\section*{Kill ratios and the particles the inspection misses}

Particles on a bare wafer are counted before any circuit is built. The particle map is laid over the future die grid, and each die is tested after processing. The apparent kill ratio compares dies that had one detected particle with dies that had none. If capture and killing are independent, missed particles bias this ratio only when particles cluster. This page drops that independence and derives what it adds.

\section*{Model and conventions}

Each die has its own particle rate $\lambda$, drawn from a gamma distribution with mean $u$ and shape $A$. Given $\lambda$, the number of particles on the die is Poisson with mean $\lambda$. Over all dies the count then has variance $u+u^2/A$, so the variance-to-mean ratio is $1+u/A$. An $A$ much larger than $u$ means nearly random particles, and $A\to\infty$ is the pure Poisson case.

A particle is captured with probability $c$ and is a killer with probability $k$. Different particles behave independently, and their properties do not depend on $\lambda$. There are no false detections. A die works if it carries no killer and survives all other causes of loss, which it does with probability $y_0$, independently of its particles and of $\lambda$. We take $0<c<1$, $0<k<1$, and finite positive $u$.

Let $Y_d$ be the probability that a die with exactly $d$ detected particles works. The apparent kill ratio is
\begin{equation}
k_{\mathrm{app}}=1-\frac{Y_1}{Y_0}.
\end{equation}
It is defined by probabilities, so sampling noise from a finite number of dies is not part of the bias discussed here.

\section*{Where independence enters}

Keep two kill probabilities for the moment: $k_c$ for captured particles and $k_m$ for missed ones. The average over all particles is
\begin{equation}
k=c\,k_c+(1-c)\,k_m .
\end{equation}

Given $\lambda$, Poisson splitting makes the numbers of captured and missed particles independent, with means $c\lambda$ and $(1-c)\lambda$. The missed killers are Poisson with mean $(1-c)k_m\lambda$. A working die with $d$ detections needs $d$ harmless captured particles and no missed killer:
\begin{equation}
P(d,\ \text{works}\mid\lambda)
=y_0\,\frac{(c\lambda)^d e^{-c\lambda}}{d!}\,(1-k_c)^d\,e^{-(1-c)k_m\lambda}.
\end{equation}
Without the requirement that the die works, the probability of $d$ detections is $(c\lambda)^d e^{-c\lambda}/d!$.

Both expressions must be averaged over $\lambda$. The gamma distribution gives, for $s\ge 0$,
\begin{equation}
\left\langle \lambda^d e^{-s\lambda}\right\rangle
=\frac{\Gamma(A+d)}{\Gamma(A)}\,
\frac{(A/u)^A}{(A/u+s)^{A+d}} .
\end{equation}
Use $s=c+(1-c)k_m$ for working dies and $s=c$ for all dies. The gamma functions cancel in the quotient, which leaves
\begin{equation}
Y_d=y_0(1-k_c)^d R^{A+d},\qquad
R=\frac{A+cu}{A+cu+(1-c)k_m u}.
\end{equation}
The apparent kill ratio is therefore
\begin{equation}
k_{\mathrm{app}}=1-(1-k_c)\,R .
\end{equation}

Independence of capture and killing means $k_c=k_m=k$. It is used twice: once for the detected particle, in the factor $1-k_c$, and once for the missed particles, in $R$. With it,
\begin{equation}
k_{\mathrm{app}}^{(0)}
=1-(1-k)\frac{A+cu}{A+cu+k(1-c)u},
\end{equation}
and the bias is
\begin{equation}
k_{\mathrm{app}}^{(0)}-k
=\frac{(1-c)\,k(1-k)\,u}{A+cu+k(1-c)u}.
\end{equation}
This is positive for finite $A$ and vanishes as $A\to\infty$. The reason is that a detection raises the expected rate of a die when rates vary. Dies with one detection then carry more missed particles on average than dies with none, and the comparison charges the extra losses to the detected particle. When all dies share one rate, the missed particles reduce both yields by the same factor, which cancels.

\section*{Dropping independence}

Measure the dependence by the difference
\begin{equation}
\delta=k_c-k_m .
\end{equation}
At fixed average $k$, the two kill probabilities are
\begin{equation}
k_c=k+(1-c)\delta,\qquad k_m=k-c\,\delta ,
\end{equation}
with $\delta$ restricted so that both lie between 0 and 1. Insert them into $k_{\mathrm{app}}=1-(1-k_c)R$, subtract $k$ and collect terms over the common denominator:
\begin{equation}
k_{\mathrm{app}}-k=(1-c)\,
\frac{k(1-k)\,u+\delta\,(A+cku)}
{A+cu+(1-c)(k-c\delta)u}.
\end{equation}
This holds for any allowed $\delta$. The first term in the numerator is the clustering term. The second comes from the dependence between capture and killing, and it grows with $A$.

The first correction follows from the derivative with respect to $\delta$ at $\delta=0$:
\begin{equation}
\Delta_1=\delta\,(1-c)\,
\frac{(A+cu)(A+ku)}{\left[A+cu+k(1-c)u\right]^2}.
\end{equation}
It has the sign of $\delta$. If captured particles are the more dangerous ones, the apparent kill ratio is pushed up.

In the random limit the full result becomes
\begin{equation}
\lim_{A\to\infty}k_{\mathrm{app}}=k+(1-c)\delta=k_c .
\end{equation}
The comparison then measures the kill probability of captured particles, and $k_m$ has dropped out. Removing the clustering does not remove this bias, because it comes from which particles are seen.

The two numerator terms are equal when $\delta$ reaches
\begin{equation}
\delta_*=\frac{k(1-k)\,u}{A+cku}.
\end{equation}
For $\delta=-\delta_*$ they cancel, and the apparent ratio equals $k$ although both assumptions fail. As $A$ grows, $\delta_*$ falls towards zero. The closer the particles are to random, the smaller the dependence that outweighs the clustering.

\section*{How particle size creates the dependence}

Suppose that capture and killing are independent among particles of one size, but that both probabilities vary with size. Write them as $c(s)$ and $k(s)$, where $s$ now denotes size. Averaging over all particles gives $c\,k_c=\langle c(s)k(s)\rangle$, hence
\begin{equation}
(1-c)\delta=k_c-k=\frac{\operatorname{Cov}[c(s),k(s)]}{c}.
\end{equation}
For two size classes, with a fraction $f$ of large particles and subscripts $L$ and $S$ for large and small,
\begin{equation}
\operatorname{Cov}[c(s),k(s)]=f(1-f)(c_L-c_S)(k_L-k_S).
\end{equation}
If large particles are both easier to capture and more likely to kill, $\delta$ is positive.

\section*{Size of the correction for nearly random particles}

Take a model bare wafer with an assumed mean of $u=0.2$ particles per die and an assumed shape $A=20$. The variance-to-mean ratio of the particle count is $1.01$. The two size classes have these assumed parameters, with $f=0.3$:

\begin{center}
\begin{tabular}{lcc}
 & Large & Small \\
\hline
Share of all particles & $0.3$ & $0.700$ \\
Capture probability & $0.9$ & $0.5$ \\
Kill probability & $0.4$ & $0.2$
\end{tabular}
\end{center}

The averages are $c=0.620$ and $k=0.260$. Captured particles kill with probability $k_c=0.287$, missed ones with $k_m=0.216$. The contributions to the apparent kill ratio are, in percentage points:

\begin{center}
\begin{tabular}{lc}
Quantity & Percentage points \\
\hline
True average $k$ & $26$ \\
Clustering bias with independence, $k_{\mathrm{app}}^{(0)}-k$ & $0.0726$ \\
First correction $\Delta_1$ & $2.69$ \\
Full correction, $k_{\mathrm{app}}-k_{\mathrm{app}}^{(0)}$ & $2.70$ \\
Apparent ratio $k_{\mathrm{app}}$ & $28.8$
\end{tabular}
\end{center}

The first correction is $37$ times the clustering bias. The crossover lies at $\delta_*=0.192$ percentage points, while the two classes produce $\delta=7.13$ percentage points. In this model, nearly all of the bias comes from the dependence between capture and killing.

The plot below shows the bias against the shape $A$, with the mean held at $u=0.2$ particles per die and the two size classes unchanged. As the particles become more nearly random, the bias with independence falls towards zero, while the full bias levels off at $k_c-k=2.71$ percentage points.

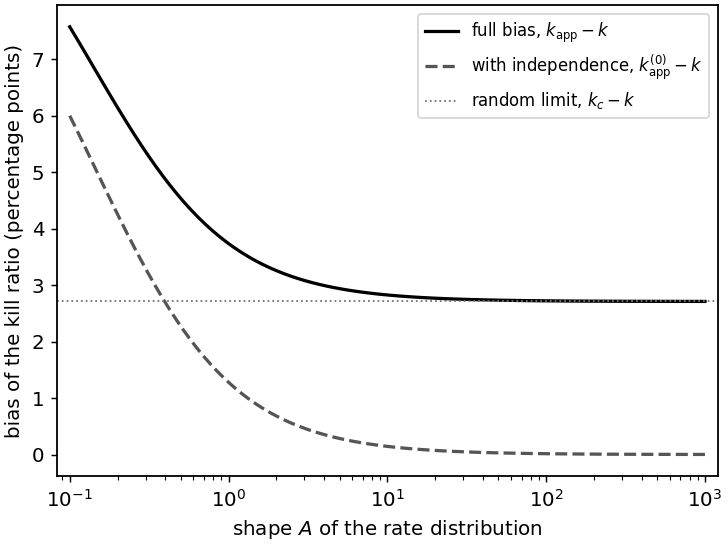

\section*{Removing the size effect}

If the capture probability of each size class is known and the inspection records the class of each detected particle, the same data can be reweighted. Compare dies whose one detected particle belongs to class $j$ with dies that have no detection. The missed particles contribute the same factor $R$ as before, so the apparent ratio for that class is
\begin{equation}
k_{\mathrm{app},j}=1-(1-k_j)R .
\end{equation}
Let $g_j$ be the share of class $j$ among detected particles and $f_j$ its share among all particles. Since $g_j=f_jc_j/c$, the true shares are recovered by dividing by the capture probabilities:
\begin{equation}
f_j=\frac{g_j/c_j}{\sum_i g_i/c_i}.
\end{equation}
The weighted average is
\begin{equation}
\sum_j f_j\,k_{\mathrm{app},j}=1-(1-k)R ,
\end{equation}
with bias $(1-k)(1-R)$. This bias vanishes as $A\to\infty$, so the statement that missed particles matter only through clustering is restored. For the model wafer it is $0.0603$ percentage points.

The repair requires every class to have a nonzero capture probability, and capture and killing to be independent within each class. Weighting by the detected shares $g_j$ instead gives $1-(1-k_c)R$, which is the original biased ratio.

When you read a kill ratio from nearly random particles, first ask whether the captured particles represent the missed ones. In the random limit, the ratio belongs to the captured population, and its difference from the average over all particles is $(1-c)\delta$.